# Choosing contacts and a working point for a transmission monitor

**Need.** A quantum Hall bar with five edge channels has a gated constriction whose summed transmission $T_c$ may drift by ±0.2. Track the drift at 5 nA with the largest possible signal. The amplifier accepts ±15 µV, a window of ±3 kΩ on the vertical axis.

**Available contacts.** Contacts 2 and 3 lie on the upper edge, on either side of the constriction; 6 lies on the lower edge, opposite 2. The curves are Landauer–Büttiker results for ideal contacts, with signs for positive carriers.

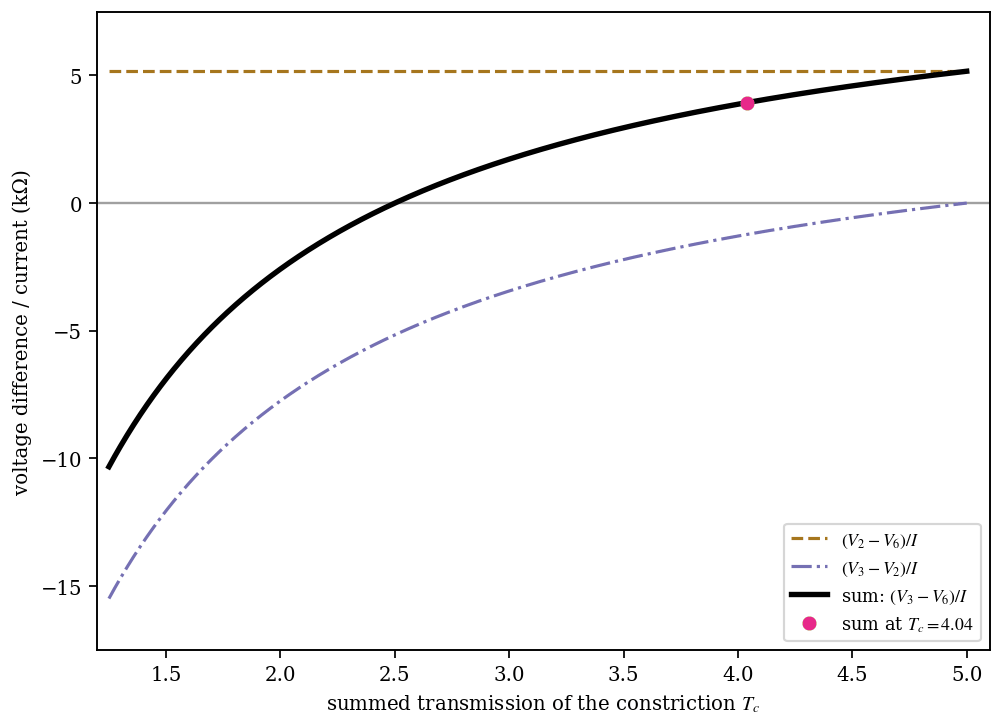

**Choose the pair.** The dashed line rules out 2–6, which doesn't respond to $T_c$. The other two curves have the same slope at every $T_c$, because the black one is the dash-dotted one raised by the constant Hall term. Pairs 3–2 and 3–6 are therefore equally sensitive at equal transmission. What differs is where each fits the amplifier.

Draw horizontal lines at ±3 kΩ. The dash-dotted curve enters the window only near $T_c = 3.2$, where it has already flattened. The black curve enters much further left, while still steep. Choose **3–6**: the Hall voltage serves as a built-in offset.

**Choose the setting.** The slope is $R_K/T_c^2$, with $R_K = h/e^2 = 25.8$ kΩ, so work as far left as the drift allows. The whole interval $T_c \pm 0.2$ must stay to the right of the black curve's crossing with −3 kΩ. Read off that crossing, add 0.2, and round up: **$T_c = 2.2$**.

**Check the margin.** At the low end of the drift, $T_c = 2.0$, the black curve reads about −2.6 kΩ, or −13 µV. That leaves 2 µV before overload.

**What the choice gains.** At 2.2 the response is $25.8/2.2^2 = 5.3$ kΩ per unit of $T_c$, so a change of 0.01 gives about 0.27 µV. Pair 3–2, with the same drift allowance, would have to sit near 3.4. Its response would be smaller by a factor $(3.4/2.2)^2 \approx 2.4$.

Cost: the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
